# Tip amplification and resonance of a bonding capillary

Dear colleague,

The ratio of tip motion to clamp motion of a uniform, slender, undamped capillary with a free tip follows from one dimensionless number, $q$, which combines free length, frequency, stiffness and mass:

$$G\equiv\frac{Y_t}{Y_c}=\frac{\cos q+\cosh q}{1+\cos q\,\cosh q},\qquad q^4=\frac{\rho A\omega^2L^4}{EI}.$$

Here $Y_t$ and $Y_c$ are the signed amplitudes of tip and clamp, so a negative $G$ means that they move in antiphase. The derivation also shows that $|G|$ never falls below 1, and that exactly one resonance lies between $q=n\pi$ and $q=(n+1)\pi$ for each $n=0,1,2,\dots$

## Premises

1. The capillary is a straight, uniform, linearly elastic beam of free length $L$, density $\rho$, Young's modulus $E$, cross-sectional area $A$ and second moment of area $I$. It bends in one plane of symmetry with small slopes.
2. It is treated as slender: shear strain and the rotary inertia of the cross-sections are left out.
3. The horn moves the clamped end sideways as $Y_c\cos\omega t$ and does not let it rotate.
4. The tip touches nothing. There is no damping and no axial force.
5. The motion sought is the steady one at the drive frequency, with $\omega>0$.

I measure $x$ from the tip, so the tip is at $x=0$ and the clamp at $x=L$. The displacement $v(x,t)$ is measured in the laboratory frame, so it includes the motion of the clamp.

## Equation of motion

Cut the beam at $x$. Let $V$ be the sideways force, and $M$ the bending moment, that the part on the clamp side exerts on the part on the tip side. With $M$ positive for positive curvature, linear elasticity gives $M=EI\,v_{xx}$, where subscripts denote derivatives.

An element of length $dx$ feels the force $V(x+dx)-V(x)$. Newton's second law therefore reads

$$\rho A\,v_{tt}=V_x .$$

Without rotary inertia the moments on the element balance. About its tip-side face, $M(x+dx)-M(x)+V\,dx=0$ to first order in $dx$, hence $V=-M_x=-EI\,v_{xxx}$. Inserting this gives

$$\rho A\,v_{tt}=-EI\,v_{xxxx}.$$

For $v=y(x)\cos\omega t$ the time derivative brings down $-\omega^2$, and

$$y''''=k^4y,\qquad k^4=\frac{\rho A\omega^2}{EI},\qquad q=kL .$$

A trial solution $e^{\lambda x}$ requires $\lambda^4=k^4$, which has the four distinct roots $\pm k$ and $\pm ik$. The general solution is thus

$$y=a\cos kx+b\sin kx+c\cosh kx+d\sinh kx .$$

## The free tip

Nothing acts on the tip, so $M$ and $V$ vanish at $x=0$:

$$y''(0)=k^2(c-a)=0,\qquad y'''(0)=k^3(d-b)=0 .$$

Hence $c=a$ and $d=b$. The tip amplitude is $Y_t=y(0)=2a$, and the shape becomes

$$y=\frac{Y_t}{2}(\cos kx+\cosh kx)+b(\sin kx+\sinh kx).$$

## The clamp

The clamp does not rotate, so $y'(L)=0$:

$$\frac{Y_t}{2}(\sinh q-\sin q)+b(\cos q+\cosh q)=0 .$$

For $q>0$ we have $\cosh q>1\ge-\cos q$, so $\cos q+\cosh q$ is positive and we may divide by it:

$$b=\frac{Y_t}{2}\,\frac{\sin q-\sinh q}{\cos q+\cosh q}.$$

The clamp displacement $Y_c=y(L)$ is then

$$Y_c=\frac{Y_t}{2}\,\frac{(\cos q+\cosh q)^2+(\sin q-\sinh q)(\sin q+\sinh q)}{\cos q+\cosh q}.$$

The numerator expands to

$$\cos^2q+\sin^2q+\cosh^2q-\sinh^2q+2\cos q\cosh q=2(1+\cos q\cosh q).$$

Therefore

$$Y_c\,(\cos q+\cosh q)=Y_t\,(1+\cos q\cosh q).$$

Where the bracket on the right is nonzero, division gives the stated $G$. Where it is zero, the equation forces $Y_c=0$: the beam can vibrate freely with its clamp at rest, but no steady motion at that frequency exists with a moving clamp. These are the resonances,

$$\cos q\,\cosh q=-1 .$$

## A check at low frequency

Expanding in small $q$, the numerator of $G$ is $2+q^4/12$ and the denominator is $2-q^4/6$, up to terms of order $q^8$. Hence

$$G=1+\frac{q^4}{8}+O(q^8).$$

Statics gives the same term. A capillary that follows the clamp almost rigidly carries an inertial load $p=\rho A\omega^2Y_c$ per unit length. A cantilever under uniform load $p$ deflects by $pL^4/(8EI)$ at its tip, which equals $q^4Y_c/8$.

## Why the tip never moves less than the clamp

Consider the inverse ratio, which stays finite at resonance:

$$H(q)=\frac{Y_c}{Y_t}=\frac{1+\cos q\cosh q}{\cos q+\cosh q}.$$

By the quotient rule, the numerator of $H'$ is

$$(\cos q\sinh q-\sin q\cosh q)(\cos q+\cosh q)-(1+\cos q\cosh q)(\sinh q-\sin q).$$

The products containing $\cos q\cosh q$ cancel in pairs. What remains is

$$\sinh q\,(\cos^2q-1)+\sin q\,(1-\cosh^2q)=-\sin q\,\sinh q\,(\sin q+\sinh q),$$

so that

$$H'(q)=-\frac{\sin q\,\sinh q\,(\sin q+\sinh q)}{(\cos q+\cosh q)^2}.$$

For $q>0$, $\sinh q>q\ge|\sin q|$, so the sign of $H'$ is opposite to that of $\sin q$. Between neighbouring multiples of $\pi$, $H$ is therefore strictly monotonic. At the multiples themselves, for $n=1,2,\dots$,

$$H(n\pi)=\frac{1+(-1)^n\cosh n\pi}{(-1)^n+\cosh n\pi}=(-1)^n,$$

and $H(0)=1$. So $H$ runs from $1$ down to $-1$, back up to $1$, and so on. Three consequences follow:

- **Amplification.** $|H|\le1$, hence $|G|\ge1$ away from resonance. For $q>0$, equality holds at $q=n\pi$ and nowhere else.
- **Resonances.** $H$ crosses zero exactly once between neighbouring multiples of $\pi$. The first two crossings are at $q_1=$ 1.8751 and $q_2=$ 4.6941.
- **Phase.** Tip and clamp move in phase below $q_1$, in antiphase between $q_1$ and $q_2$, and the sign changes again at each further resonance.

$q$ is the only parameter on which the inverse ratio $H=Y_c/Y_t$, plotted here, depends. The curve swings between $1$ and $-1$ and changes sign at each resonance, the first two of which are marked.

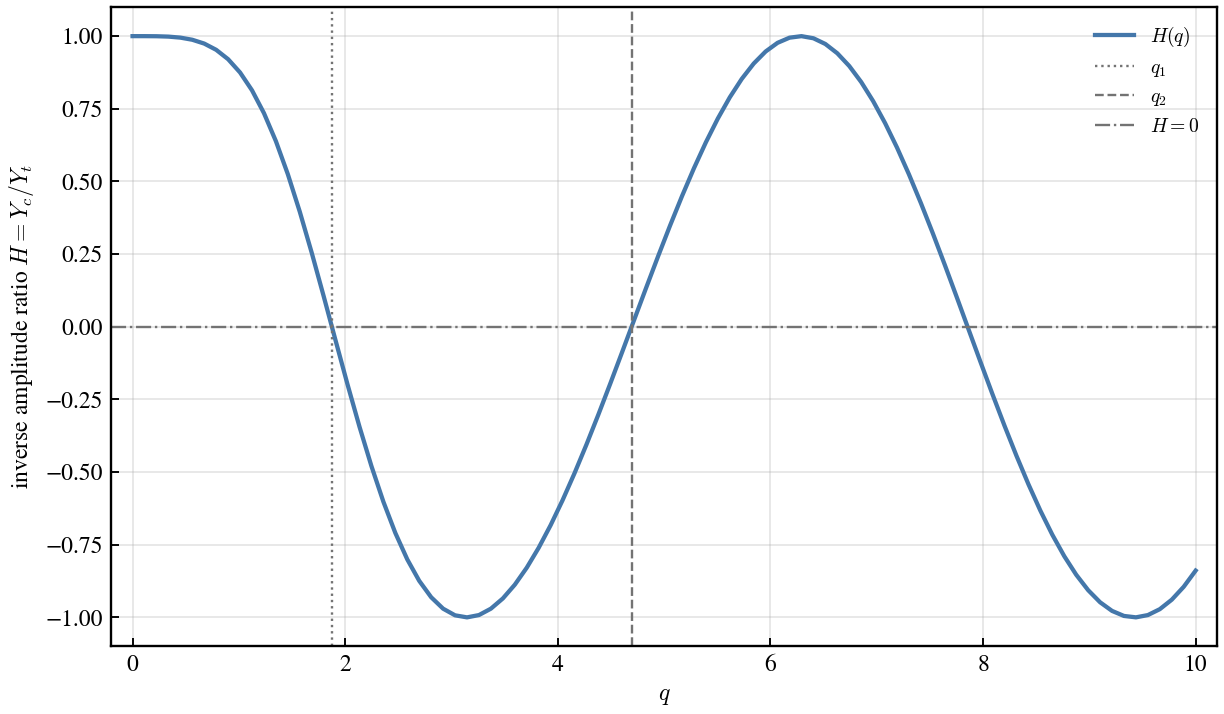

Since $G=1/H$, the sensitivity to free length at fixed frequency is

$$\frac{dG}{dL}=k\,\frac{dG}{dq}=k\,\frac{\sin q\,\sinh q\,(\sin q+\sinh q)}{(1+\cos q\cosh q)^2}.$$

## A model capillary at 120 kHz

Take a model of a zirconia-toughened alumina capillary: a uniform tube with assumed modulus $E=$ 350 GPa, assumed density $\rho=$ 4200 kg/m³, assumed outer diameter $D=$ 1.6 mm, assumed bore $d_b=$ 0.3 mm and assumed free length $L=$ 9 mm. Let the clamp amplitude be an assumed 1 µm.

For a tube, $A=\pi(D^2-d_b^2)/4$ and $I=\pi(D^4-d_b^4)/64$. Their ratio is $I/A=(D^2+d_b^2)/16$, so

$$k=\left[\frac{16\rho\omega^2}{E(D^2+d_b^2)}\right]^{1/4}.$$

With $\omega=2\pi f$, this gives $k=$ 0.450 mm⁻¹ and $q=kL=$ 4.05. The amplitude ratio is

$$G=−1.70.$$

The tip therefore swings with an amplitude of 1.70 µm, in antiphase with the clamp. Because the displacement changes sign along the capillary, there must be a point at rest between its ends. Setting $y=0$ in the shape found above puts it 2.18 mm from the tip.

At this frequency the first two resonant free lengths, $q_1/k$ and $q_2/k$, are 4.16 mm and 10.4 mm. The chosen length lies between them. The sensitivity there is $dG/dL=$ −1.04 per millimetre. As $G$ is itself negative, a slightly longer free length increases the tip amplitude: the capillary moves towards its second resonance. These values belong to the model tube with the assumed parameters; for another uniform tube that meets the premises, insert its modulus, density and diameters and the drive frequency in the formula for $k$, and $G$ follows from $q=kL$ with its free length $L$.